\section*{The pad and the trench floor}

\textbf{Student.} A pad presses on an array of parallel lines. I would say it bends into the trenches from the start, so the trench floors get polished along with the tops.

\textbf{Lecturer.} It bends into them, but it reaches the floor below a definite step height. We can calculate that height. Let the lines have pitch $L$ and flat tops of width $\rho L$, with $0<\rho<1$, so $\rho$ is the raised density. The trench floor lies a depth $h$ below the tops. These are the premises.
\begin{enumerate}
\item The wafer is rigid, the lines are infinitely long, and their walls are vertical.
\item The pad is a homogeneous, isotropic, linear elastic half-space with a smooth surface that is flat before loading. It deforms in plane strain, with Young's modulus $E$, Poisson ratio $\nu$ and $E^*=E/(1-\nu^2)$.
\item There is no friction and no adhesion, and pad surface that touches nothing carries no pressure.
\item Displacements are small: boundary conditions are applied on the undeformed plane, and the gap depends on the vertical displacement alone.
\item The pressure $p(x)$ has period $L$ and mean $P_0$.
\end{enumerate}
Put $x=0$ at the centre of a line, with $x$ running across the lines. Let $z$ point upwards from the wafer into the pad, which fills $z>0$. Pressure is positive in compression, and $u(x)$ is the upward displacement of the pad surface.

\textbf{Student.} And what does ``contact'' mean in symbols?

\textbf{Lecturer.} Let $w(x)$ be the wafer height, $0$ on the tops and $-h$ on the floor. With a constant $c$ for the rigid approach of the pad, the gap is $g=u+c-w$, and
\begin{equation}
p\ge 0,\qquad g\ge 0,\qquad p\,g=0 .
\label{eq:contact}
\end{equation}
The pad can push but not pull, it cannot enter the wafer, and it pushes only where the gap is closed.

\section*{How the pad answers a pressure wave}

\textbf{Student.} You need a link between $p$ and $u$. Please don't pull it out of a handbook.

\textbf{Lecturer.} Take one harmonic, $p=\hat p\cos kx$ with $k>0$, and the Airy stress function
\begin{equation}
\phi=\frac{\hat p}{k^2}(1+kz)\,e^{-kz}\cos kx .
\end{equation}
It satisfies $\nabla^4\phi=0$ and decays into the pad. Its stresses are
\begin{align}
\sigma_{zz}&=\partial_x^2\phi=-\hat p\,(1+kz)e^{-kz}\cos kx,\\
\sigma_{xx}&=\partial_z^2\phi=\hat p\,(kz-1)e^{-kz}\cos kx,\\
\sigma_{xz}&=-\partial_x\partial_z\phi=-\hat p\,kz\,e^{-kz}\sin kx .
\end{align}
At $z=0$ the shear stress vanishes and $\sigma_{zz}=-\hat p\cos kx$, as required. Hooke's law in plane strain reads
\begin{equation}
\varepsilon_{zz}=\frac{1}{E^*}\left(\sigma_{zz}-\frac{\nu}{1-\nu}\,\sigma_{xx}\right).
\end{equation}
The displacement of this harmonic vanishes deep in the pad, so the surface moves by
\begin{equation}
u=-\int_0^\infty\varepsilon_{zz}\,dz
=\frac{\hat p\cos kx}{E^*}\int_0^\infty\left[(1+kz)+\frac{\nu}{1-\nu}(kz-1)\right]e^{-kz}dz
=\frac{2\hat p}{E^*k}\cos kx .
\label{eq:response}
\end{equation}
The first bracket integrates to $2/k$ and the second to zero.

\textbf{Student.} What about the mean pressure? With $k=0$ your formula blows up.

\textbf{Lecturer.} A uniform pressure displaces the surface by the same amount at every $x$. That amount goes into $c$ and cancels from every height difference. From here on, $u$ means the part with zero mean.

\section*{Turning the contact problem into one function}

\textbf{Lecturer.} Suppose first that the tops carry all the load. The arrangement is symmetric about $x=0$, so we look for an even pressure. With $k_n=2\pi n/L$,
\begin{equation}
p=P_0+\sum_{n\ge1}p_n\cos k_nx,\qquad
u=\sum_{n\ge1}\frac{2p_n}{E^*k_n}\cos k_nx .
\label{eq:series}
\end{equation}
Differentiate $u$, and the factor $k_n$ cancels:
\begin{equation}
u'(x)=-\frac{2}{E^*}\sum_{n\ge1}p_n\sin k_nx .
\end{equation}
The same coefficients appear with cosines in $p$ and with sines in $u'$. So define
\begin{equation}
F(q)=P_0+\sum_{n\ge1}p_nq^n,\qquad q=e^{2\pi i x/L},
\end{equation}
with real $p_n$. On the unit circle,
\begin{equation}
p=\operatorname{Re}F,\qquad u'=-\frac{2}{E^*}\operatorname{Im}F .
\label{eq:reim}
\end{equation}
Under a flat top the pad is flat, so $\operatorname{Im}F=0$. Over a trench there is no pressure, so $\operatorname{Re}F=0$. Also $F(0)=P_0$, and $F$ must be analytic inside the circle.

\textbf{Student.} Real on one arc and imaginary on the other. That smells like a square root.

\textbf{Lecturer.} It is one. The arcs meet at $q=e^{\pm i\pi\rho}$, the edges of the line. Try
\begin{equation}
F(q)=\frac{P_0\,(1+q)}{\sqrt{1-qe^{-i\pi\rho}}\;\sqrt{1-qe^{i\pi\rho}}} ,
\label{eq:F}
\end{equation}
with principal square roots. For $|q|<1$ both radicands have positive real part, so $F$ is analytic there. It is real for real $q$, so its coefficients are real, and $F(0)=P_0$.

\textbf{Student.} You still owe me the two arcs, and I want to see the sign.

\textbf{Lecturer.} Write $\theta=\pi x/L$, $\alpha=\pi\rho/2$ and $s=\sin\alpha$. The numerator is $P_0(1+q)=2P_0\cos\theta\,e^{i\theta}$. For the radicands use
\begin{equation}
1-e^{i\psi}=2\sin\frac{\psi}{2}\,e^{i(\psi-\pi)/2},\qquad 0<\psi<2\pi ,
\end{equation}
and its complex conjugate for negative $\psi$. The two angles are $\psi=2(\theta-\alpha)$ and $\psi=2(\theta+\alpha)$.

Over the trench, $\alpha<\theta<\pi-\alpha$, both angles lie between $0$ and $2\pi$. The product of the roots is therefore
\begin{equation}
2\sqrt{\sin(\theta-\alpha)\sin(\theta+\alpha)}\;e^{i(\theta-\pi/2)}
=-2i\,e^{i\theta}\sqrt{\sin^2\theta-s^2}.
\end{equation}
Under the top, $|\theta|<\alpha$, the first angle is negative and the second positive. The phases $+\pi/2$ and $-\pi/2$ of the radicands cancel, which leaves $2e^{i\theta}\sqrt{s^2-\sin^2\theta}$. Hence
\begin{equation}
F=\begin{cases}
\dfrac{P_0\cos\theta}{\sqrt{s^2-\sin^2\theta}}, & |\theta|<\alpha,\\[3ex]
\dfrac{i\,P_0\cos\theta}{\sqrt{\sin^2\theta-s^2}}, & \alpha<\theta<\pi-\alpha .
\end{cases}
\label{eq:arcs}
\end{equation}
The first line is real and positive, since $|\theta|<\pi/2$. The second is imaginary. Both demands are met.

\textbf{Student.} The pressure is infinite at the edge of the line. Doesn't that ruin everything?

\textbf{Lecturer.} The singularity is an inverse square root, which is integrable. With $t=\sin\theta$ the load on one line is
\begin{equation}
\int_{-\rho L/2}^{\rho L/2}p\,dx=\frac{P_0L}{\pi}\int_{-s}^{s}\frac{dt}{\sqrt{s^2-t^2}}=P_0L ,
\end{equation}
which is the mean pressure times the pitch.

Integrability also justifies working on the circle itself. For $0\le r<1$ we have $1-r\le|1-re^{i\psi}|$, and so $|1-e^{i\psi}|\le 2|1-re^{i\psi}|$. This bounds $|F(re^{2i\theta})|$ by an integrable function that does not depend on $r$. By dominated convergence, the Fourier coefficients of the boundary values are the $p_n$, and integrating $u'$ gives back $u$.

\section*{The depth of the sag}

\textbf{Lecturer.} Now read the slope from \eqref{eq:reim} and \eqref{eq:arcs}. Between the edge of the line and mid-trench,
\begin{equation}
u'(x)=-\frac{2P_0}{E^*}\,\frac{\cos(\pi x/L)}{\sqrt{\sin^2(\pi x/L)-s^2}}<0,
\qquad \frac{\rho L}{2}<x<\frac L2 .
\end{equation}
The pad surface descends as we leave the line. Let $\delta(x)$ be its depth below the tops. With $t=\sin(\pi x'/L)$,
\begin{equation}
\delta(x)=\frac{2P_0L}{\pi E^*}\int_s^{\sin(\pi x/L)}\frac{dt}{\sqrt{t^2-s^2}}
=\frac{2P_0L}{\pi E^*}\operatorname{arccosh}\frac{\sin(\pi x/L)}{s}.
\label{eq:sag}
\end{equation}
It increases up to $x=L/2$, and the other half of the trench is its mirror image. The deepest point is mid-trench, at
\begin{equation}
\boxed{\,h_c=\frac{2P_0L}{\pi E^*}\operatorname{arccosh}\frac{1}{\sin(\pi\rho/2)}\,}
\label{eq:hc}
\end{equation}

\textbf{Student.} That is the sag of one solution you guessed. Perhaps the pad prefers another one, with some load on the floor.

\textbf{Lecturer.} Then suppose that two pressures $p_1$ and $p_2$, both with mean $P_0$ and finite elastic energy, satisfy \eqref{eq:contact} for the same wafer. Let $d=p_1-p_2$ have Fourier coefficients $a_n$ for cosines and $b_n$ for sines. A sine is a shifted cosine, so \eqref{eq:response} covers both, and
\begin{equation}
\int_0^L d\,(u_1-u_2)\,dx=\frac{L}{E^*}\sum_{n\ge1}\frac{a_n^2+b_n^2}{k_n}\ge0 .
\end{equation}
But $u_1-u_2$ differs from $g_1-g_2$ by a constant, and $d$ has zero mean. Since $p_1g_1=p_2g_2=0$,
\begin{equation}
\int_0^L d\,(u_1-u_2)\,dx=\int_0^L d\,(g_1-g_2)\,dx=-\int_0^L(p_1g_2+p_2g_1)\,dx\le0 .
\end{equation}
Both signs hold together if the integral is zero. Then every $a_n$ and $b_n$ vanishes, and $p_1=p_2$. Our own pressure belongs to this class, because $p$ is integrable and $u$ is bounded.

\textbf{Student.} So for $h>h_c$ your solution is the solution, since the gap above the floor is $h-\delta(x)\ge h-h_c>0$. And for $h<h_c$?

\textbf{Lecturer.} Assume that the floor carried no load at such an $h$. Deepen the trench beyond $h_c$ without touching the pad. The gap over the floor grows, and \eqref{eq:contact} still holds. By uniqueness the pressure is then ours, with sag $h_c$. But that sag did not fit into the original depth $h<h_c$, which is a contradiction. So below $h_c$ the floor carries load. At $h=h_c$ the pad touches it at mid-trench with zero pressure.

\section*{A second route to the same number}

\textbf{Student.} I trust complex phases less than you do. Can I get $h_c$ from the pressure alone?

\textbf{Lecturer.} Insert $p_n=(2/L)\int p\cos(k_ns')\,ds'$, taken over one period, into \eqref{eq:series}. Because $p$ is even, the product of cosines may be replaced by $\cos k_n(x-s')$. The sum $\sum_{n\ge1}\cos(2n\theta)/n=-\ln(2|\sin\theta|)$ then gives
\begin{equation}
u(x)=-\frac{2}{\pi E^*}\int_{-\rho L/2}^{\rho L/2}p(s')\,\ln\left|2\sin\frac{\pi(x-s')}{L}\right|ds' .
\end{equation}
Subtract the value at mid-trench from the value at the line centre, and substitute $\sin(\pi s'/L)=s\sin\omega$, for which $p\,ds'=(P_0L/\pi)\,d\omega$:
\begin{equation}
u(0)-u(L/2)=-\frac{2P_0L}{\pi^2E^*}\int_{-\pi/2}^{\pi/2}
\ln\frac{s\,|\sin\omega|}{\sqrt{1-s^2\sin^2\omega}}\,d\omega .
\label{eq:green}
\end{equation}
Two standard integrals finish it:
\begin{equation}
\int_{-\pi/2}^{\pi/2}\ln|\sin\omega|\,d\omega=-\pi\ln2,\qquad
\int_{-\pi/2}^{\pi/2}\ln(1-s^2\sin^2\omega)\,d\omega=2\pi\ln\frac{1+\cos\alpha}{2}.
\end{equation}
The factors of two cancel, and we find
\begin{equation}
u(0)-u(L/2)=\frac{2P_0L}{\pi E^*}\ln\frac{1+\cos\alpha}{\sin\alpha}
=\frac{2P_0L}{\pi E^*}\ln\cot\frac{\pi\rho}{4}.
\label{eq:cot}
\end{equation}

\textbf{Student.} That has a logarithm where you had an $\operatorname{arccosh}$.

\textbf{Lecturer.} Use $\operatorname{arccosh}X=\ln(X+\sqrt{X^2-1})$ with $X=1/\sin\alpha$. The root is $\cos\alpha/\sin\alpha$, and the two forms agree.

\section*{Thin lines and narrow trenches}

\textbf{Student.} Here is my main objection. Thin lines carry the pressure $P_0/\rho$. The pad should sink onto them in proportion, so $h_c$ should grow as $1/\rho$.

\textbf{Lecturer.} You have described a bed of independent springs. Let it have stiffness $K$, in pressure per displacement. The springs on the tops shorten by $P_0/(K\rho)$ and those over the trench keep their length, so the bed reaches the floor at
\begin{equation}
h_{\text{bed}}=\frac{P_0}{K\rho}.
\end{equation}
In the half-space, neighbouring points are coupled. At fixed $L$, $P_0$ and $E^*$, equation \eqref{eq:cot} gives
\begin{equation}
h_c\simeq\frac{2P_0L}{\pi E^*}\ln\frac{4}{\pi\rho}\qquad(\rho\to0),
\end{equation}
because $\cot y\simeq1/y$ for small $y$. Halve the density of thin lines, and the bed doubles its contact height. The half-space adds the fixed amount $(2P_0L/\pi E^*)\ln2$ in this limit.

\textbf{Student.} And for dense lines?

\textbf{Lecturer.} Put $y=\pi(1-\rho)/2$. Then $\ln\cot(\pi\rho/4)=\ln\tan(\pi/4+y/2)$, whose derivative with respect to $y$ is $1/\cos y$. It vanishes at $y=0$, so it starts as $y$, and
\begin{equation}
h_c\simeq\frac{P_0\,(1-\rho)L}{E^*}\qquad(\rho\to1).
\label{eq:dense}
\end{equation}
That is the pressure over the modulus, times the trench width. Since $1/\cos y>1$ for $0<y<\pi/2$, the full result lies above this estimate. The spring bed tends to $P_0/K$ instead of zero, because its springs do not feel how narrow the trench is.

The contact height $h_c$, in units of $P_0L/E^*$, is plotted against the raised density $\rho$ together with its two limits; in these units the curves are the same for every pitch, pressure and modulus. The full result lies between the limits, following the logarithm for thin lines and approaching the straight line for dense ones.

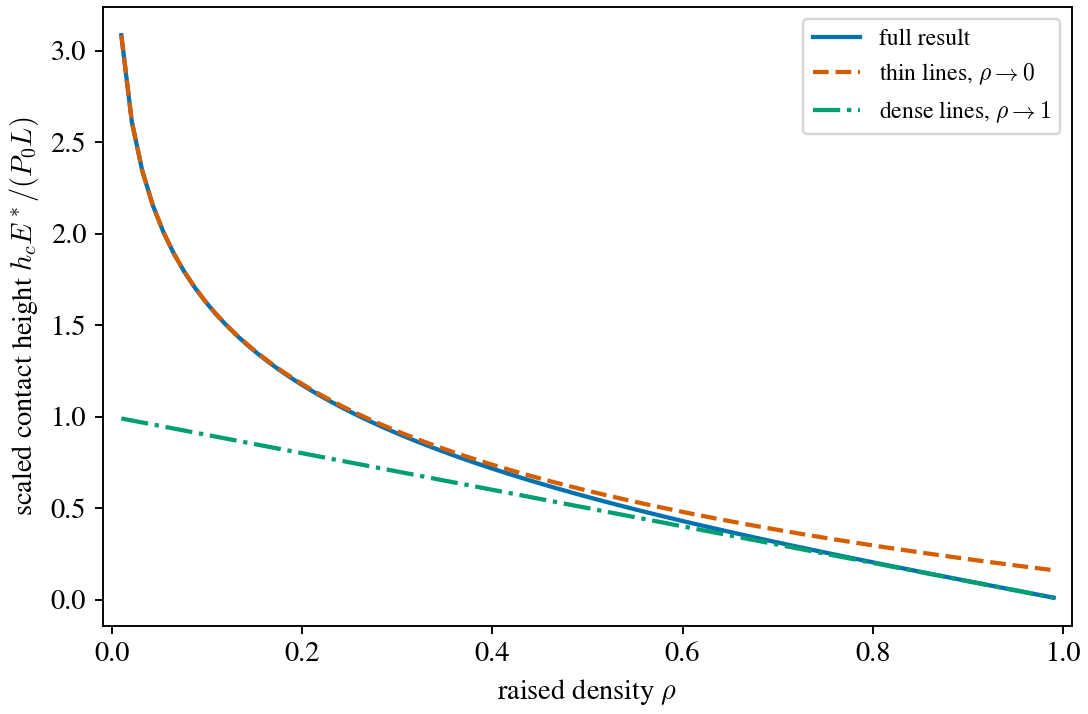

\section*{Dense lines in numbers}

\textbf{Student.} Let me try the dense array: pitch $L=2$ $\mu$m and density $\rho=0.8$. I need a pad.

\textbf{Lecturer.} Take a model pad with an assumed Young's modulus of 100 MPa and an assumed Poisson ratio of 0.3, under an assumed mean pressure of 20 kPa.

\textbf{Student.} Then $E^*=E/(1-\nu^2)$ is 110 MPa. The prefactor $2P_0L/(\pi E^*)$ is 0.232 nm, and the factor $\operatorname{arccosh}[1/\sin(\pi\rho/2)]$ is 0.319. The product is
\begin{equation}
h_c=0.0740\ \text{nm}.
\end{equation}
That is less than twice the Bohr radius! Surely I have lost a power of ten.

\textbf{Lecturer.} Check it with \eqref{eq:dense}. The trench is 400 nm wide, and $P_0/E^*$ is 1.82 × 10⁻⁴. Their product is 0.0728 nm, and your value lies 1.7 percent above it, on the side we derived.

\textbf{Student.} So what does such a small height tell me?

\textbf{Lecturer.} The continuum model contains no atomic length, so read the number as a threshold. For every step higher than $h_c$, this smooth pad puts all its load on the tops and none on the trench floor. The threshold is proportional to $L$ at fixed density, pressure and modulus. To raise it to 10 nm, the same model needs a pitch of 270 $\mu$m.